1. Conventions and claim

I take M normalised, linearly independent spatial functions χ_μ of finite kinetic energy, such as atom-centred and bond-centred functions of N₂, and work in atomic units. The operator a†_μ creates an electron in χ_μ, and a_μ is its adjoint. The transformations leave spin untouched, so I suppress that label; overlaps between modes include a Kronecker delta in spin. The atomic-orbital integrals are

S_μν = ⟨χ_μ|χ_ν⟩,   h_μν = ⟨χ_μ|h|χ_ν⟩,

g_μν,λσ = ∫∫ χ_μ*(r₁) χ_ν*(r₂) χ_λ(r₁) χ_σ(r₂) / |r₁ − r₂| d³r₁ d³r₂,

where h is the one-electron Hamiltonian and g is read as an M² × M² matrix. I treat S as free of error and let h and g carry Hermitian errors δh and δg of size ε. Each route defines that size in its own way.

I write S = V s V†, with V unitary, columns v_k, and eigenvalues s_min = s_1 ≤ … ≤ s_M. The new orbitals and operators are

φ_k = s_k^(−1/2) Σ_μ χ_μ V_μk,   c†_k = s_k^(−1/2) Σ_μ a†_μ V_μk.   (1)

A tilde marks integrals over the φ_k. I want to prove three statements.

(i) The c†_k are canonical: [c_k, c†_l]₊ = δ_kl and [c†_k, c†_l]₊ = 0, with [A, B]₊ = AB + BA.

(ii) The errors grow to order ε/s_min in h̃ and ε/s_min² in g̃.

(iii) Dropping the d modes with s_k below a threshold τ lowers no Ritz eigenvalue.

The Ritz eigenvalues E_1 ≤ … ≤ E_D are those of the Hamiltonian restricted to a trial space of dimension D. Dropping modes leaves a subspace of dimension D − p, with eigenvalues E′_j in ascending order. For one electron of fixed spin, D = M and p = d. For N electrons, with N ≤ 2(M − d), I use all determinants, so D = C(2M, N) and D − p = C(2M − 2d, N), where C is the binomial coefficient.

2. Route A: operator algebra, norms and the min–max theorem

Canonical operators. I start from the fermion algebra for arbitrary orbitals,

[a_μ, a†_ν]₊ = S_μν,   [a†_μ, a†_ν]₊ = 0.

For any nonzero column u, the number u†Su is the squared norm of Σ_μ u_μ χ_μ, which is positive by linear independence. The spectral theorem therefore supplies V and positive s_k. With X = V s^(−1/2), definition (1) reads c†_k = Σ_μ a†_μ X_μk, and bilinearity gives

[c_k, c†_l]₊ = (X†SX)_kl = (s^(−1/2) V†V s V†V s^(−1/2))_kl = δ_kl.

The anticommutator of two creators is a sum of vanishing terms. This proves (i).

Error growth. The integrals transform as

h̃ = X†hX,   g̃ = (X⊗X)† g (X⊗X).

Both maps are linear, so the errors transform in the same way:

δh̃_kl = v_k† δh v_l / √(s_k s_l),

δg̃_kl,mn = (v_k⊗v_l)† δg (v_m⊗v_n) / √(s_k s_l s_m s_n).

Here I define the size by the spectral norm, the largest singular value: ‖δh‖ ≤ ε and ‖δg‖ ≤ ε. Since X†X = s⁻¹, I have ‖X‖² = 1/s_min and ‖X⊗X‖² = 1/s_min². The norm of a product is at most the product of the norms, so

‖δh̃‖ ≤ ε/s_min,   ‖δg̃‖ ≤ ε/s_min².   (2)

To see that these bounds are reached, I choose

δh = ε v_1 v_1†,   δg = ε (v_1⊗v_1)(v_1⊗v_1)†.

Both have norm ε, and they give δh̃_11 = ε/s_min and δg̃_11,11 = ε/s_min². This proves (ii) as a worst case. If I know instead that each entry errs by at most η, the Frobenius norm gives ‖δh‖ ≤ Mη and ‖δg‖ ≤ M²η, and these replace ε in (2).

Dropping modes removes columns of X. The remaining rectangular matrix has squared norm at most 1/τ, so the bounds become ε/τ and ε/τ².

Ritz eigenvalues. The Courant–Fischer theorem for a Hermitian H states

E_j = min over subspaces U of dimension j of [ max over normalised ψ in U of ⟨ψ|H|ψ⟩ ].

For E′_j the minimum runs over those U that lie in the retained space. A minimum over fewer candidates cannot be smaller, so E′_j ≥ E_j.

For an upper limit I take the span of the lowest j + p eigenvectors of the full problem. The retained space has codimension p, so it meets this span in at least j dimensions. On that intersection ⟨ψ|H|ψ⟩ ≤ E_(j+p). Hence

E_j ≤ E′_j ≤ E_(j+p),   j = 1, …, D − p.   (3)

This is Cauchy interlacing, and it contains (iii).

The same theorem links (2) to energies. Adding δh̃ changes every normalised expectation value by at most ‖δh̃‖, so each one-electron Ritz eigenvalue moves by at most ε/s_min.

3. Route B: determinants, random errors and a secular function

Canonical operators. Now I take real functions and assume no anticommutation rule. I first look for the combination that comes closest to vanishing, by minimising

Q(u) = ∫ (Σ_μ u_μ χ_μ)² d³r = uᵀSu   subject to uᵀu = 1.

The unit sphere is compact, so a minimiser v_1 exists. The Lagrange condition is Sv_1 = s_1 v_1, and s_1 = Q(v_1) is positive by linear independence. I repeat the minimisation among unit columns perpendicular to those already found. The multipliers of the added constraints vanish, because v_iᵀSu = s_i v_iᵀu = 0 for each earlier v_i. After M steps I have an orthogonal V with Sv_k = s_k v_k, and

⟨φ_k|φ_l⟩ = v_kᵀSv_l / √(s_k s_l) = δ_kl.

I define the creator of an orbital as the operation that puts that orbital in front of a Slater determinant. A determinant is linear in each orbital, so the creator of φ_k is the combination c†_k in (1). The overlap of two determinants is the determinant of their orbital overlaps. The determinants made of the φ_k, with the spin orbitals in a fixed order, are therefore an orthonormal basis of the Fock space built on these functions.

Let P_k count the occupied modes that precede k. Moving φ_k from the front to its place gives

c†_k |…0_k…⟩ = (−1)^(P_k) |…1_k…⟩,

and the result is zero if k is already occupied. Because the basis is orthonormal, the adjoint c_k empties an occupied mode with the same sign and annihilates a state in which that mode is empty.

On each basis state, one of c_k c†_k and c†_k c_k gives zero and the other returns the state, so their sum is 1. Also c†_k c†_k = 0. If k precedes l, changing the occupation of k changes P_l by one, whereas changing that of l leaves P_k alone. The two orders of operation thus differ in sign, and every anticommutator between different modes vanishes. This proves (i).

Error growth. I model the errors as random, with the symmetries of real integrals. Let z_μν and z_μνλσ be uncorrelated variables of zero mean and unit variance, and set

δh_μν = (ε/√2)(z_μν + z_νμ),   δg_μν,λσ = (ε/√8) Σ_π z_π(μνλσ).

The sum covers the eight permutations generated by μ ↔ λ, by ν ↔ σ and by exchanging the two electrons.

Suppose w of the G permutations, with G = 2 or 8, leave a given index list unchanged. The sum then contains G/w distinct variables, each w times. The variance of that entry is (ε²/G)(G/w)w² = wε², so an entry with w = 1 has root-mean-square (rms) error ε.

Next I rotate the noise: z′_kl = Σ_μν V_μk V_νl z_μν. Its covariance is

mean(z′_kl z′_mn) = (Σ_μ V_μk V_μm)(Σ_ν V_νl V_νn) = δ_km δ_ln.

The four-index array gives four such factors. The rotated variables are thus again uncorrelated and of unit variance. The same V acts on every index, so the rotation commutes with the permutations and the count of w carries over. What remains of (1) is one factor s_k^(−1/2) per index:

rms δh̃_kl = ε √w / √(s_k s_l),

rms δg̃_kl,mn = ε √w / √(s_k s_l s_m s_n).   (4)

Both are largest when all indices equal 1, where w = G:

rms δh̃_11 = √2 ε/s_min,   rms δg̃_11,11 = √8 ε/s_min².   (5)

This proves (ii) for noise that favours no direction. Among the retained modes, (4) is at most √2 ε/τ and √8 ε/τ².

Ritz eigenvalues. In the orthonormal basis of orbitals or determinants, a matrix element between two retained states does not depend on which others are kept. Dropping modes therefore deletes p rows and the matching columns of the Hamiltonian matrix H.

I first delete a single row and column q, leaving H′. Let y_j be the q component of the j-th normalised eigenvector of H. Cramer's rule and the eigenvector expansion give two expressions for the same element of the resolvent:

f(E) = [(H − E)⁻¹]_qq = det(H′ − E)/det(H − E) = Σ_j |y_j|²/(E_j − E).

Suppose the E_j are distinct and no y_j vanishes. Then df/dE = Σ_j |y_j|²/(E_j − E)² is positive, and f climbs from −∞ just above E_j to +∞ just below E_(j+1). Each of the D − 1 gaps holds one zero. These zeros exhaust the roots of det(H′ − E), a polynomial of degree D − 1, so E_j < E′_j < E_(j+1).

Any Hermitian matrix is a limit of matrices that meet my two suppositions, and eigenvalues depend continuously on the entries. In general the inequalities therefore hold with ≤. Deleting p rows and columns one after another gives E_j ≤ E′_j ≤ E_(j+p), which is (3) and proves (iii).

4. Both routes on a model of N₂

I place two nuclei of charge Z = 7 at an assumed separation R = 2 bohr. Three Gaussians (2ζ/π)^(3/4) exp(−ζ|r − R_μ|²) sit on the first nucleus, the bond midpoint and the second nucleus, with a common assumed exponent ζ = 0.05 bohr⁻².

Two of them a distance ℓ apart have overlap exp(−ζℓ²/2). With x = ζR²/8 and t = exp(−x), the atom–bond overlap is t and the atom–atom overlap is t⁴. The odd combination has s_2 = 1 − t⁴. The even block has diagonal entries 1 + t⁴ and 1 and off-diagonal entry √2 t, so its determinant is (1 − t²)² and

s_3 = 1 + t⁴/2 + √(t⁸/4 + 2t²),   s_1 = (1 − t²)²/s_3.

As x → 0, s_1/x² → 4/3: the bond function becomes a combination of the two atomic ones. For my parameters s_1 = 8.19 × 10⁻⁴, s_2 = 0.0952 and s_3 = 2.90.

The product χ_μχ_ν is S_μν times a unit Gaussian charge of exponent 2ζ at the midpoint of the two centres. For h equal to kinetic energy plus attraction to both nuclei, this gives

h_μν = S_μν [ ζ(3 − ζℓ²)/2 − Z Σ_A erf(√(2ζ) ρ_A)/ρ_A ],

g_μν,λσ = S_μλ S_νσ erf(√ζ ρ)/ρ.

Here ρ_A is the distance from that midpoint to nucleus A, and ρ is the distance between the midpoints of the pairs μλ and νσ. At zero distance I take the limit.

With an assumed ε = 10⁻⁶ hartree, the worst cases (2) are 0.00122 hartree in h̃ and 1.49 hartree in g̃. The rms values (5) are 0.00173 and 4.22 hartree. Both two-electron figures exceed the model's integral itself, g̃_11,11 = 0.184 hartree.

An assumed threshold τ = 0.01 removes mode 1 and keeps the other two. The worst cases fall to ε/s_2 = 1.05 × 10⁻⁵ hartree and ε/s_2² = 1.10 × 10⁻⁴ hartree.

The worst-case two-electron error ε/s_1² grows as ζ⁻⁴ when the Gaussians become diffuse, and at my ζ = 0.05 bohr⁻² it has already overtaken the integral g̃_11,11. In the plot I vary ζ at fixed R = 2 bohr and ε = 10⁻⁶ hartree. With mode 1 dropped at every ζ, whatever the threshold, the bound ε/s_2² grows only as ζ⁻² and lies orders of magnitude lower at small ζ.

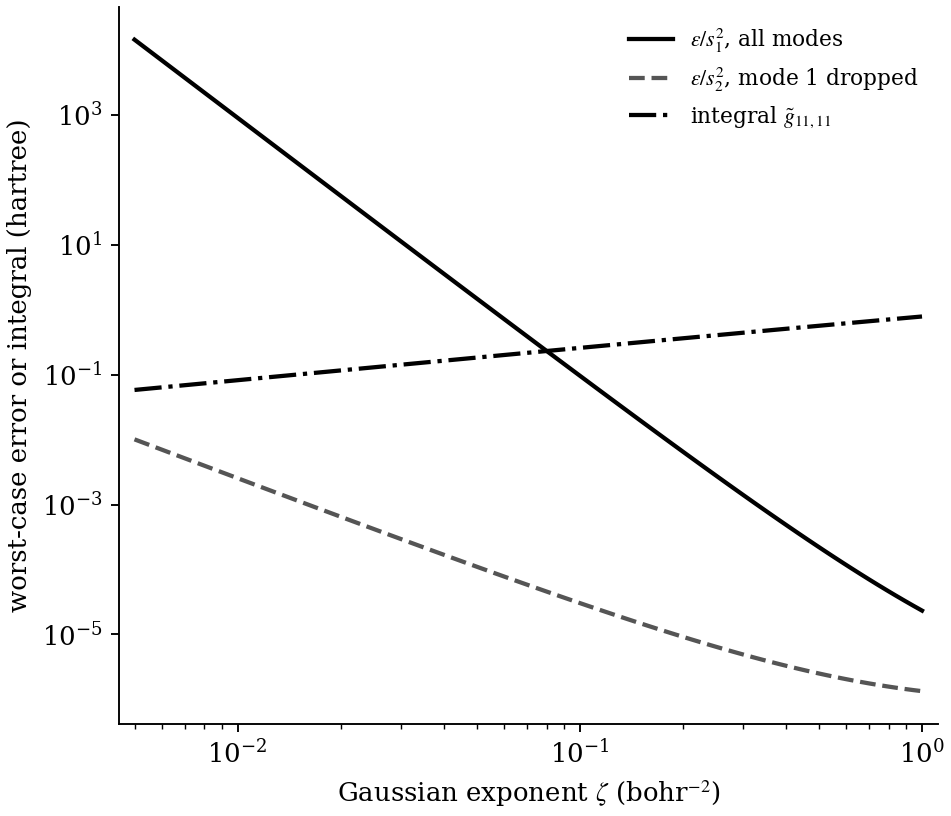

With error-free integrals, the model's one-electron Ritz eigenvalues in hartree are

all three modes: -5.146, -3.293, -2.494;

mode 1 dropped: -4.715, -3.293.

The lowest rises by 0.431 hartree, more than the one-electron error bound ε/s_1 of the full basis. The second belongs to the odd orbital, which does not couple to the even mode I removed. It stays where it was and realises the equality in (3).

5. What each route assumes

Both routes assume a finite, linearly independent, normalised basis, an overlap matrix free of error, and a transformation that adds no error of its own. For (3), both compare one Hermitian matrix with its own restriction, so the integrals must be the same before and after the cut. Neither proof of (3) uses the size of the discarded s_k. The threshold controls the error growth, while interlacing holds for any choice of dropped modes.

Route A takes the anticommutators of the a†_μ as given, together with the spectral and Courant–Fischer theorems. It allows complex functions. About the errors it assumes Hermiticity and a bound on the spectral norm, with no statistics. Its conclusion (2) covers every such error and is reached by errors aligned with v_1.

Route B takes antisymmetric wave functions as given and derives the operator algebra from them. It uses real functions, Lagrange multipliers, Cramer's rule, the eigenvector expansion of the resolvent and the continuity of eigenvalues. It assumes errors of zero mean that are uncorrelated apart from the index symmetries, with variance wε², and needs no further property of their distribution. Its conclusion (5) is an rms value. The factors √2 and √8 are compatible with (2), because ε measures single entries in route B and the norm of the whole error matrix in route A.